# Vacant sites on InN under ammonia: regimes and crossovers

Ammonia and hydrogen compete for sites on a growing nitride surface. Too little hydrogen lets NH₂ fill the surface, and too much fills it with H. The vacant fraction therefore has a maximum in hydrogen pressure.

## Model and governing groups

Take one kind of site, written \*, with no lateral interactions, an ideal gas, and H and NH₂ as the adsorbates. Both reactions are equilibrated:

$$\mathrm{NH_3}+2{*}\rightleftharpoons \mathrm{NH_2{*}}+\mathrm{H{*}},\qquad \mathrm{H_2}+2{*}\rightleftharpoons 2\,\mathrm{H{*}}$$

With coverages $\theta$ and vacant fraction $v$, the constants are

$$K_N=\frac{\theta_{NH_2}\theta_H}{p_N v^2},\qquad K_H=\frac{\theta_H^2}{p_H v^2},$$

where $p_N$ and $p_H$ are the pressures of NH₃ and H₂. Each constant is an inverse pressure. Dimensional analysis of $K_N,K_H,p_N,p_H$ permits three independent dimensionless groups. Mass action reduces them to two:

$$a=K_Np_N,\qquad b=K_Hp_H .$$

The second equilibrium gives $\theta_H=\sqrt b\,v$, and the first then gives $\theta_{NH_2}=(a/\sqrt b)\,v$. Since the coverages and $v$ sum to 1,

$$\frac1v=1+\sqrt b+\frac{a}{\sqrt b}.$$

## The optimum

At fixed $a$, the identity $\sqrt b+a/\sqrt b=2\sqrt a+(\sqrt b-\sqrt a)^2/\sqrt b$ shows that $v$ is largest at $b=a$:

$$K_Hp_H=K_Np_N,\qquad v_m=\frac1{1+2\sqrt a}.$$

The optimum pressure is $p_{opt}=K_Np_N/K_H$. With $\ell=\ln(p_H/p_{opt})$,

$$\frac1v=1+2\sqrt a\cosh\frac{\ell}{2},\qquad v\approx v_m\left[1-\frac{\sqrt a\,\ell^2}{4(1+2\sqrt a)}\right]\ \text{for small }\ell .$$

Equal factors above and below $p_{opt}$ thus give equal vacant fractions. The peak height has the limits

- $a\to0$: $v_m\approx1-2\sqrt a+4a$
- $a\to\infty$: $v_m\approx 1/(2\sqrt a)-1/(4a)$

and passes through 1/2 at $a=1/4$.

## Hydrogen and ammonia regimes

Expanding $v=\sqrt b/(a+\sqrt b+b)$ gives the leading term and first correction in each limit. The other group is held fixed.

| Limit | Vacant fraction |
|---|---|
| $b\to0$ | $\sqrt b/a-b/a^2$ |
| $b\to\infty$ | $1/\sqrt b-1/b$ |
| $a\to0$ | $1/(1+\sqrt b)-a/[\sqrt b(1+\sqrt b)^2]$ |
| $a\to\infty$ | $\sqrt b/a-b(1+\sqrt b)/a^2$ |

Because $K_H$ enters through $b$ and $K_N$ through $a$, the same rows give the limits in the two constants.

**Hydrogen crossovers.** The NH₂ term $a/\sqrt b$ equals 1 at $b=a^2$, and the H term $\sqrt b$ equals 1 at $b=1$. For $a<1$ these points enclose a window in which vacant sites outnumber each adsorbate separately. The optimum is its geometric mean. For $a>1$ the window is absent, and the leading adsorbate changes from NH₂ to H at $b=a$.

**Ammonia crossover.** At $a=\sqrt b+b$ the NH₂ term equals the other two terms together. There $v$ is half its ammonia-free value.

## Total pressure

At fixed composition and temperature, $a$ and $b$ are both proportional to total pressure $P$. Hence $1/v-1\propto\sqrt P$, or

$$v=\frac1{1+\sqrt{P/P_{1/2}}},\qquad P_{1/2}=\frac{P}{(1/v-1)^2}.$$

With $\pi_P=P/P_{1/2}$, low pressure gives $v\approx1-\sqrt{\pi_P}+\pi_P$, and high pressure gives $v\approx1/\sqrt{\pi_P}-1/\pi_P$. The crossover is $P=P_{1/2}$, where $v=1/2$. The optimum ratio $p_H/p_N=K_N/K_H$ does not depend on $P$.

## Hydrogen from cracking only

Let the inlet be NH₃ with mole fraction $y$ in N₂. A fraction $x$ of the ammonia cracks by $2\mathrm{NH_3}\to\mathrm{N_2}+3\mathrm{H_2}$ at constant $P$. One mole of inlet gas becomes $1+yx$ moles, so

$$p_N=\frac{yP(1-x)}{1+yx},\qquad p_H=\frac{3yPx}{2(1+yx)} .$$

Cracking raises $p_H$ while it lowers $p_N$, so the maximum along this path differs from the one at fixed $p_N$. Define $a_i=K_NyP$ and $\kappa=2K_N/(3K_H)$. Then

$$S\equiv\frac1v-1=\sqrt{\frac{a_i}{\kappa}}\;\frac{\kappa+(1-\kappa)x}{\sqrt{x(1+yx)}} .$$

For $0<x<1$, the derivative of $\ln S$ has the sign of $x[1-(1+2y)\kappa]-\kappa$. If $\kappa<1/[2(1+y)]$, the vacant fraction therefore peaks inside the range, at

$$x_c=\frac{\kappa}{1-(1+2y)\kappa},\qquad v_c=\frac1{1+2\sqrt{a_i[1-(1+y)\kappa]}} .$$

For larger $\kappa$, $v$ rises throughout $0<x<1$. The condition $b=a$ is met at $x_e=\kappa/(1+\kappa)$, which is smaller than $x_c$. For small $\kappa$, $x_c\approx\kappa+(1+2y)\kappa^2$ and $x_e\approx\kappa-\kappa^2$, so the two optima merge to leading order.

The limits in conversion are

- $x\to0$: $v\approx\sqrt{x/(\kappa a_i)}-x/(\kappa a_i)$, with conversion scale $\kappa a_i$
- $x\to1$: $v\approx v_1+v_1^2S_1(1-x)\left[\dfrac1{2(1+y)}-\kappa\right]$

where $S_1=\sqrt{a_i/[\kappa(1+y)]}$ and $v_1=1/(1+S_1)$.

## Temperature

Let the adsorption enthalpies $\Delta H_j$ and entropies $\Delta S_j$ be constant, per mole of reaction as written, with standard pressure $p^\circ$:

$$K_j=\frac1{p^\circ}\exp\left(\frac{\Delta S_j}{R}-\frac{\Delta H_j}{RT}\right).$$

Write $\delta H=\Delta H_N-\Delta H_H$ and $\delta S=\Delta S_N-\Delta S_H$. Then $p_{opt}/p_N=\exp[\delta S/R-\delta H/(RT)]$. A fixed gas composition meets the optimum at

$$T_x=\frac{\delta H}{\delta S-R\ln(p_H/p_N)},$$

provided this is positive. For $\delta H<0$ and $\Delta H_H<0$, the low-temperature form is $v\approx(\sqrt b/a)(1-b/a)$. At high temperature, with subscript $\infty$ for the formal limit $1/T\to0$,

$$v\approx v_\infty+\frac{v_\infty^2}{RT}\left[\frac{\Delta H_H}{2}\sqrt{b_\infty}+\left(\Delta H_N-\frac{\Delta H_H}{2}\right)\frac{a_\infty}{\sqrt{b_\infty}}\right].$$

## Numbers for InN in nitrogen

Consider a model InN surface at 580 °C, or 853.15 K. The assumed total pressure is 50 kPa, the assumed inlet ammonia fraction is 0.4, and the assumed conversion is 0.02. The standard pressure is 100 kPa. The assumed adsorption data are:

| Reaction | $\Delta H$ (kJ/mol) | $\Delta S$ (J/(mol K)) |
|---|---|---|
| NH₃ | −150 | −175 |
| H₂ | −110 | −110 |

All results below belong to this model. The constants are $K_N=$ 11.0 MPa⁻¹ and $K_H=$ 97.5 MPa⁻¹. The gas contains 19.4 kPa of NH₃ and 0.595 kPa of H₂, so $a=$ 0.215 and $b=$ 0.0580.

| Point at this $p_N$ | $p_H$ (kPa) | $v$ |
|---|---|---|
| Lower crossover, $b=a^2$ | 0.472 | 0.452 |
| Model gas | 0.595 | 0.469 |
| Optimum, $b=a$ | 2.20 | 0.519 |
| Upper crossover, $b=1$ | 10.3 | 0.452 |

The model gas lies between the lower crossover and the optimum. Its NH₂ coverage is 0.418 and its H coverage is 0.113, so more hydrogen at fixed $p_N$ would free sites until $p_{opt}$ is reached.

How do vacant sites, NH₂ and H share the surface as the hydrogen pressure changes? The plot shows the three fractions against $p_H$ at 580 °C, with $p_N$ held at 19.4 kPa. NH₂ gives way to H as $p_H$ rises, and $v$ peaks where the two coverages cross, at $p_{opt}=$ 2.20 kPa.

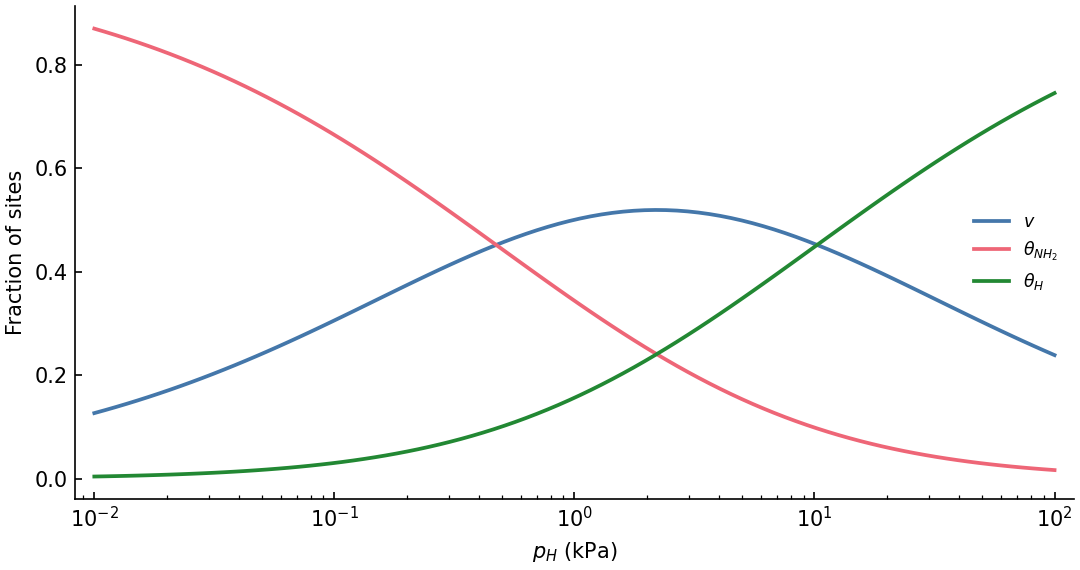

If the extra hydrogen must come from cracking, $\kappa=$ 0.0755 lies below the threshold 0.357. The best conversion is $x_c=$ 0.0873, with 2.53 kPa of H₂ and $v_c=$ 0.530. The equality $b=a$ occurs earlier, at $x_e=$ 0.0702.

At the original conversion, the half-vacancy pressure is $P_{1/2}=$ 39.0 kPa. With that composition held fixed, the optimum condition is met at $T_x=$ 1110 K.